# Threshold shift from electrons trapped below the channel

## Problem

A nitride transistor has a gate on a barrier of thickness $d$ and permittivity $\epsilon_b$. The channel lies at the lower face of the barrier. Below it is an insulating buffer of thickness $H$ and uniform permittivity $\epsilon_{\rm buf}$, which rests on a grounded conducting substrate. Electrons of sheet density $n_t$ are trapped in the buffer at depth $z$ below the channel, with $0<z<H$.

(a) Find the electric field in the buffer at threshold.

(b) Find the threshold voltage $V_T$ and show that the trapped electrons shift it by

$$\Delta V_T=\frac{q\,n_t\,d}{\epsilon_b}\left(1-\frac{z}{H}\right).$$

(c) Obtain the same shift from the potential of the empty channel at fixed gate voltage.

(d) Find the loss of channel electrons at fixed gate voltage above threshold, and locate the charge that balances the trapped electrons.

(e) Extend the result to trapped electrons spread over a range of depths.

(f) Evaluate the shift for an AlN barrier.

## Premises and conventions

The coordinate $x$ points from the gate to the substrate. The gate is at $x=-d$, the channel at $x=0$, the trapped sheet at $x=z$ and the substrate at $x=H$. The electrostatic potential is $\phi$, the field component along $x$ is $E=-d\phi/dx$, and $q>0$ is the elementary charge. An electron thus carries the charge $-q$.

1. All charges are uniform in the plane of the layers, so that the problem is one-dimensional.
2. The barrier has no volume charge. The buffer has no charge other than the trapped electrons. Their density $n_t$ stays constant while the gate voltage is swept to find the threshold.
3. The polarisations of barrier and buffer that are present at zero field, $P_b$ and $P_{\rm buf}$, are uniform and fixed. Their difference gives the fixed interface charge $\sigma_0=P_b-P_{\rm buf}$ at $x=0$. The response to the field is linear and is contained in $\epsilon_b$ and $\epsilon_{\rm buf}$.
4. Source and substrate are grounded, and the drain voltage tends to zero. The substrate fixes $\phi(H)=\phi_s$, where the constant $\phi_s$ includes the built-in potential of that contact.
5. The channel is a sheet of electron density $n_s$. It is empty as long as $\phi(0)<\phi_t$. When it holds electrons, its potential is $\phi(0)=\phi_t$. The constant $\phi_t$ is set by the source and does not depend on $n_s$, $n_t$ or the field.
6. The potential at the gate end of the barrier is $\phi(-d)=V_G-V_1$. The constant $V_1$ collects the contact potentials at the gate and is unchanged by trapping.

The threshold voltage $V_T$ is the gate voltage at which $\phi(0)$ reaches $\phi_t$ while $n_s$ is still zero. The shift $\Delta V_T$ is the value of $V_T$ with the trapped electrons minus its value without them.

## Solution

### (a) Field in the buffer

By premise 2 there is no charge between the channel and the trapped sheet, nor between the trapped sheet and the substrate. Gauss's law then makes the field constant in each of these two regions. Call it $E_1$ for $0<x<z$ and $E_2$ for $z<x<H$.

Two conditions determine these fields. The first is the potential difference across the buffer. At threshold $\phi(0)=\phi_t$ and $\phi(H)=\phi_s$, so that

$$\phi_t-\phi_s=\int_0^H E\,dx=E_1z+E_2(H-z).\tag{1}$$

The second is Gauss's law for a thin box around the trapped sheet. The outward flux of $\epsilon_{\rm buf}E$ per unit area equals the enclosed sheet charge:

$$\epsilon_{\rm buf}(E_2-E_1)=-q\,n_t.\tag{2}$$

The fixed buffer polarisation is the same on both faces of this box and therefore cancels.

Equation (2) gives $E_2=E_1-q\,n_t/\epsilon_{\rm buf}$. Insertion into (1) yields

$$\phi_t-\phi_s=E_1H-\frac{q\,n_t}{\epsilon_{\rm buf}}(H-z).$$

Division by $H$ gives the upper field, and equation (2) then gives the lower one:

$$E_1=\frac{\phi_t-\phi_s}{H}+\frac{q\,n_t}{\epsilon_{\rm buf}}\left(1-\frac zH\right),\tag{3}$$

$$E_2=\frac{\phi_t-\phi_s}{H}-\frac{q\,n_t}{\epsilon_{\rm buf}}\,\frac zH.\tag{4}$$

The first term in each expression is the field without trapped electrons. The second term is their contribution. Above the sheet this contribution points along $+x$, and below the sheet along $-x$. In both regions it points towards the negative charge. The two contributions have opposite potential drops,

$$\frac{q\,n_t}{\epsilon_{\rm buf}}\left(1-\frac zH\right)z-\frac{q\,n_t}{\epsilon_{\rm buf}}\frac zH(H-z)=0,$$

as the fixed potentials at both ends of the buffer require.

### (b) Threshold voltage

The barrier has no volume charge, so its field $E_b$ is constant. With $\phi(0)=\phi_t$ and premise 6,

$$E_b=\frac{\phi(-d)-\phi(0)}{d}=\frac{V_G-V_1-\phi_t}{d}.\tag{5}$$

Now apply Gauss's law to a thin box around the channel plane. The displacement is $\epsilon_bE_b+P_b$ above the plane and $\epsilon_{\rm buf}E_1+P_{\rm buf}$ below it. Its jump equals the charge of the channel electrons:

$$\epsilon_{\rm buf}E_1+P_{\rm buf}-\epsilon_bE_b-P_b=-q\,n_s.$$

With $\sigma_0=P_b-P_{\rm buf}$ this becomes

$$q\,n_s=\sigma_0+\epsilon_bE_b-\epsilon_{\rm buf}E_1.\tag{6}$$

At threshold $n_s=0$ and $V_G=V_T$. Equation (6) then requires

$$\epsilon_bE_b=\epsilon_{\rm buf}E_1-\sigma_0.$$

Insert (5) on the left and solve for the gate voltage:

$$V_T=V_1+\phi_t+\frac{d}{\epsilon_b}\left(\epsilon_{\rm buf}E_1-\sigma_0\right).$$

Substitution of (3) gives the threshold voltage in full:

$$V_T=V_1+\phi_t-\frac{\sigma_0d}{\epsilon_b}+\frac{\epsilon_{\rm buf}\,d}{\epsilon_b}\,\frac{\phi_t-\phi_s}{H}+\frac{q\,n_t\,d}{\epsilon_b}\left(1-\frac zH\right).\tag{7}$$

By the premises, the first four terms are the same before and after trapping. Subtracting the value at $n_t=0$ leaves

$$\boxed{\Delta V_T=\frac{q\,n_t\,d}{\epsilon_b}\left(1-\frac zH\right)}\tag{8}$$

The shift is positive for $0<z<H$: a more positive gate voltage is needed to bring electrons into the channel. It tends to $q\,n_td/\epsilon_b$ as $z\to0$ and to zero as $z\to H$.

The buffer permittivity has cancelled. It divides the trapped charge in (3), but the same permittivity multiplies $E_1$ in (6). What reaches the barrier is the change in displacement, $q\,n_t(1-z/H)$, and the barrier converts it into a voltage through the factor $d/\epsilon_b$.

### (c) Second route: potential of the empty channel

Let the gate voltage be fixed at a value for which the channel is empty. Its potential $u=\phi(0)$ is then unknown, while $n_s=0$ is known. Equations (3) and (5) remain valid with $\phi_t$ replaced by $u$, since their derivation used the potential at $x=0$ as a boundary value.

Define the capacitances per unit area

$$C_b=\frac{\epsilon_b}{d},\qquad C_{\rm buf}=\frac{\epsilon_{\rm buf}}{H}.$$

Equation (6) with $n_s=0$ becomes

$$0=\sigma_0+C_b(V_G-V_1-u)-C_{\rm buf}(u-\phi_s)-q\,n_t\left(1-\frac zH\right).$$

Collecting the terms in $u$ gives

$$u=\frac{\sigma_0+C_b(V_G-V_1)+C_{\rm buf}\phi_s-q\,n_t(1-z/H)}{C_b+C_{\rm buf}}.\tag{9}$$

Two changes can be read from this expression. At fixed gate voltage, trapping changes the potential of the empty channel by

$$\Delta u=-\frac{q\,n_t(1-z/H)}{C_b+C_{\rm buf}}.\tag{10}$$

At fixed trapped charge, the gate moves the same potential at the rate

$$\frac{\partial u}{\partial V_G}=\frac{C_b}{C_b+C_{\rm buf}}.\tag{11}$$

Start at the threshold voltage of the device without trapped electrons, where $u=\phi_t$. Trapping lowers $u$ below $\phi_t$ by the amount in (10), so the channel is empty. To restore $u=\phi_t$, the gate voltage must rise by

$$\Delta V_T=\frac{-\Delta u}{\partial u/\partial V_G}=\frac{q\,n_t}{C_b}\left(1-\frac zH\right),$$

which is (8). Both the potential change and the gate control contain the denominator $C_b+C_{\rm buf}$, and their ratio does not. The threshold shift is therefore larger in magnitude than the change $\Delta u$ at fixed gate voltage, by the factor $(C_b+C_{\rm buf})/C_b$.

### (d) Channel electrons above threshold

For $V_G>V_T$ premise 5 gives $\phi(0)=\phi_t$, so equations (3), (5) and (6) hold with $n_s>0$. Subtract equation (6) at threshold from equation (6) at the actual gate voltage. The terms $\sigma_0$ and $\epsilon_{\rm buf}E_1$ are the same in both and cancel, which leaves

$$q\,n_s=C_b(V_G-V_T).\tag{12}$$

Keep $V_G$ fixed and above threshold both before and after trapping. Then (8) and (12) give

$$\Delta n_s=-\frac{C_b\,\Delta V_T}{q}=-n_t\left(1-\frac zH\right).\tag{13}$$

The charge balance follows. The loss of channel electrons changes the channel charge by

$$-q\,\Delta n_s=q\,n_t\left(1-\frac zH\right).$$

Inside the conducting substrate the field is zero. Gauss's law at its surface therefore gives a surface charge whose field-dependent part is $-\epsilon_{\rm buf}E_2$. By (4), trapping changes it by $q\,n_tz/H$. The field $E_b$ depends on $V_G$ and $\phi_t$, both fixed, so the gate charge does not change. The sum of the changes in channel and substrate is

$$q\,n_t\left(1-\frac zH\right)+q\,n_t\frac zH=q\,n_t,$$

which balances the trapped charge $-q\,n_t$. The factor $1-z/H$ is thus the fraction of the balancing charge that appears in the channel, and $z/H$ is the fraction in the substrate.

At threshold the channel is empty and cannot supply its fraction. Equation (6) with $n_s=0$ shows that $\epsilon_bE_b$ then increases by $q\,n_t(1-z/H)$. The gate supplies this charge, and the voltage needed for it across the barrier is $\Delta V_T$.

### (e) Trapped electrons spread in depth

Replace the sheet by a volume density $N_t(x)$ with

$$n_t=\int_0^H N_t(x)\,dx,\qquad \bar z=\frac1{n_t}\int_0^H x\,N_t(x)\,dx.$$

Here $\bar z$ is the mean depth of the trapped electrons. Poisson's equation in the buffer is

$$\frac{d^2\phi}{dx^2}=\frac{q\,N_t(x)}{\epsilon_{\rm buf}}.$$

Multiply it by $1-x/H$ and integrate from $0$ to $H$. Integration by parts turns the left side into

$$\int_0^H\left(1-\frac xH\right)\frac{d^2\phi}{dx^2}\,dx=-\phi'(0)+\frac{\phi(H)-\phi(0)}{H},$$

because the weight is one at $x=0$, zero at $x=H$, and has the slope $-1/H$. With $-\phi'(0)=E(0)$ and the boundary values at threshold,

$$E(0)=\frac{\phi_t-\phi_s}{H}+\frac{q}{\epsilon_{\rm buf}}\int_0^H\left(1-\frac xH\right)N_t(x)\,dx.$$

This field takes the place of $E_1$ in part (b). The remaining steps are unchanged and give

$$\Delta V_T=\frac{q\,d}{\epsilon_b}\int_0^H\left(1-\frac xH\right)N_t(x)\,dx=\frac{q\,n_t\,d}{\epsilon_b}\left(1-\frac{\bar z}{H}\right).\tag{14}$$

The weight is linear in depth, so the profile enters through its total density and its mean depth. In particular, a uniformly filled layer centred at $z$ and lying wholly within the buffer gives the same shift as a sheet at $z$.

### (f) Numerical illustration

The barrier is AlN of thickness $d=$ 6 nm with its $c$ axis along $x$. Its permittivity is $\epsilon_b=\kappa\epsilon_0$, where $\kappa=$ 9.21 is the compiled static dielectric constant parallel to $c$ (Feneberg 2013), taken to hold for the thin layer. The trapped sheet has $n_t=$ 5 × 10¹¹ cm$^{-2}$ at $z=$ 100 nm, and the buffer thickness is $H=$ 2000 nm.

The voltage for a sheet directly below the channel is

$$V_0=\frac{q\,n_t\,d}{\kappa\,\epsilon_0},$$

which equals 58.9 mV. The depth factor $1-z/H$ equals 0.95. Their product is the threshold shift:

**$\Delta V_T=$ +56.0 mV.**

At a fixed gate voltage above both thresholds, equation (13) gives a loss of 4.75 × 10¹¹ channel electrons per cm$^2$. The remaining fraction of the balancing charge, $z/H=$ 0.050, is in the substrate.

The threshold shift $\Delta V_T$ is plotted against the buffer thickness $H$ for three depths $z$ of the trapped sheet, with $d=$ 6 nm, $\kappa=$ 9.21 and $n_t=$ 5 × 10¹¹ cm$^{-2}$ held fixed. At each depth the shift grows with $H$ towards $V_0$, and at a given $H$ it is smaller for a deeper sheet. The curves lie furthest apart in the thinnest buffers.

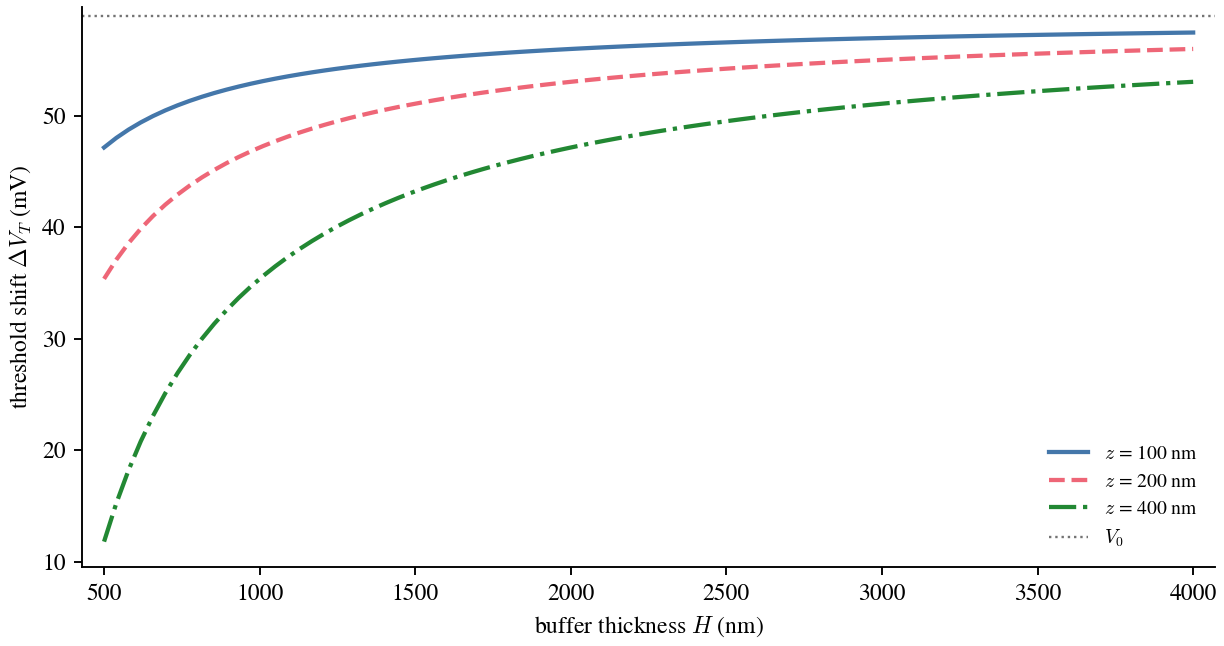

